Dear colleague,

Two switching domains and one charge balance give the bit-line signal of your ferroelectric cell in closed form, together with the plate voltage that complete switching requires.

\textbf{Model.} The plate is at $V_P$, the bit line at $V_B$, and $V_F=V_P-V_B$. The polarisation $P$ counts as positive when it points from plate to bit line. It excludes the linear dielectric response, which the constant capacitance $C_F$ carries. The bit-line capacitance $C_{BL}$ is constant too, nothing leaks, and the access transistor drops no voltage.

Each domain has area $A/2$ and polarisation $\pm P_r$. Domain $i$ flips to $+P_r$ when $V_F$ rises to $V_i$, and to $-P_r$ when $V_F$ falls to $-V_i$, with $0<V_1<V_2$. A stored 1 has both domains at $-P_r$, a stored 0 both at $+P_r$. Initially $V_P=V_B=0$ and the bit line floats. The plate then rises to $V_{DD}$, slowly enough for each flip to finish at fixed $V_P$, and stays there during sensing.

\textbf{Solution.} The isolated bit-line node keeps its charge $C_{BL}V_B-C_FV_F-AP$, where $P$ is the area average. Each flip to $+P_r$ raises $AP$ by $P_rA$, so after $n$ flips
\begin{equation}
V_B=\frac{C_FV_P+nP_rA}{C_{BL}+C_F},\qquad
V_F=\frac{C_{BL}V_P-nP_rA}{C_{BL}+C_F}.
\end{equation}
For a stored 0, $V_F$ rises from zero and $n=0$ throughout. For a stored 1, the flips occur at the plate voltages
\begin{equation}
V_P^{(1)}=\frac{(C_{BL}+C_F)V_1}{C_{BL}},\qquad
V_P^{(2)}=\frac{(C_{BL}+C_F)V_2+P_rA}{C_{BL}}.
\end{equation}
Each flip lowers $V_F$ by $\delta=P_rA/(C_{BL}+C_F)$. If $\delta<2V_1$, then $V_F$ stays above $-V_1$ and no domain flips back. For $V_{DD}\ge V_P^{(2)}$ both domains have switched, and subtracting the two bit-line voltages gives
\begin{equation}
\Delta V=V_B^{\,(1\text{ stored})}-V_B^{\,(0\text{ stored})}=\frac{2P_rA}{C_{BL}+C_F}.
\end{equation}
For $V_P^{(1)}\le V_{DD}<V_P^{(2)}$ one domain has switched, and the signal is half as large.

\textbf{Numbers.} The model trench capacitor has a 10~nm film and $C_{BL}=50$~fF. I assume an effective area $A=0.05$~$\mu$m$^2$, $P_r=20$~$\mu$C/cm$^2$, relative permittivity $\varepsilon_r=30$, $V_1=1.0$~V and $V_2=1.2$~V. Treated as a parallel plate of thickness $d$, the film has $C_F=\varepsilon_0\varepsilon_rA/d=1.33$~fF. The flips come at $V_P^{(1)}=1.03$~V and $V_P^{(2)}=1.43$~V, and $\delta=0.195$~V satisfies $\delta<2V_1$. Two plate voltages then give:

\begin{center}
\begin{tabular}{ccccc}
$V_{DD}$ (V) & flips for 1 & $V_B$ for 1 (mV) & $V_B$ for 0 (mV) & $\Delta V$ (mV)\\
\hline
2.0 & 2 & 441.40 & 51.75 & 389.65\\
1.3 & 1 & 228.46 & 33.64 & 194.82
\end{tabular}
\end{center}

\textbf{General statement.} For any domain pattern with initial and final average polarisations $P_i$ and $P_f$, the same charge balance gives
\begin{equation}
V_B=\frac{C_FV_{DD}+A(P_f-P_i)}{C_{BL}+C_F}.
\end{equation}
Complete switching means $P_f=+P_r$ for both stored states, while $P_i=-P_r$ for a 1 and $+P_r$ for a 0. The difference is again $2P_rA/(C_{BL}+C_F)$, the two-domain result. The linear term $C_FV_{DD}$ cancels between the states, so $V_{DD}$ affects the signal through the number of domains it switches.

Compared with the first flip of a stored 1 in the two-domain model, the second needs a plate voltage that rises much more steeply as $C_{BL}$ decreases. The figure shows $V_P^{(1)}$ and $V_P^{(2)}$ against $C_{BL}$ for fixed $C_F=1.33$ fF, $A=0.05$ $\mu$m$^2$, $P_r=20$ $\mu$C/cm$^2$, $V_1=1.0$ V and $V_2=1.2$ V; one domain switches between the curves and both switch above the upper one. Complete switching therefore requires $C_{BL}$ of at least 14.5 fF at $V_{DD}=2.0$ V, but 116 fF at 1.3 V.

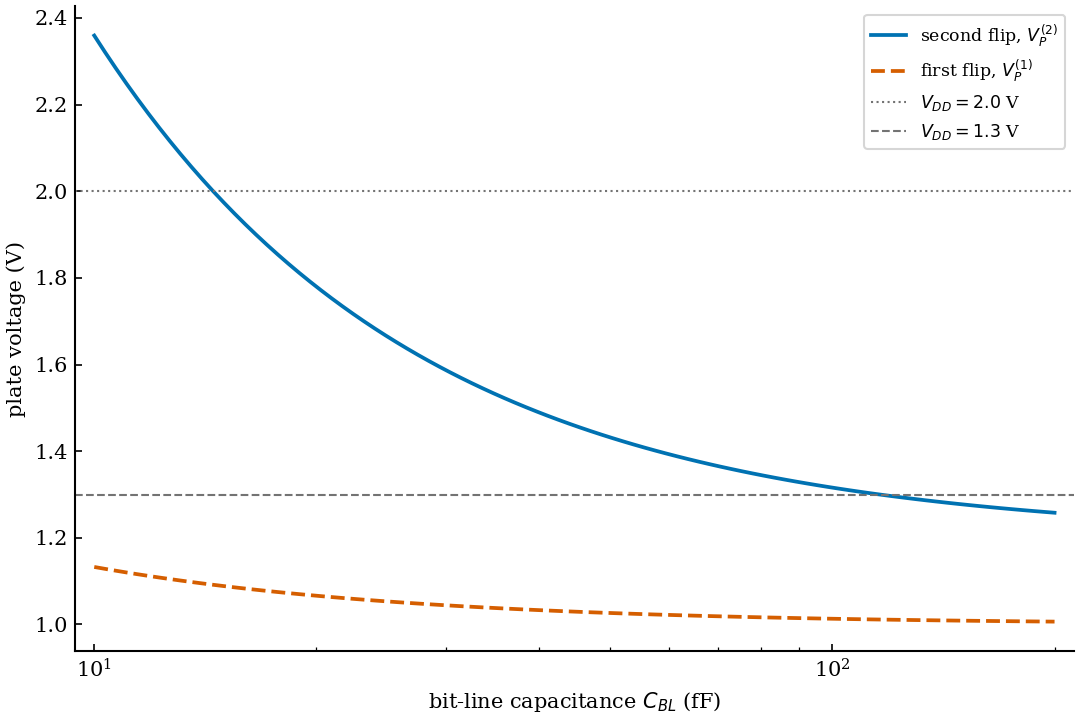

Yours sincerely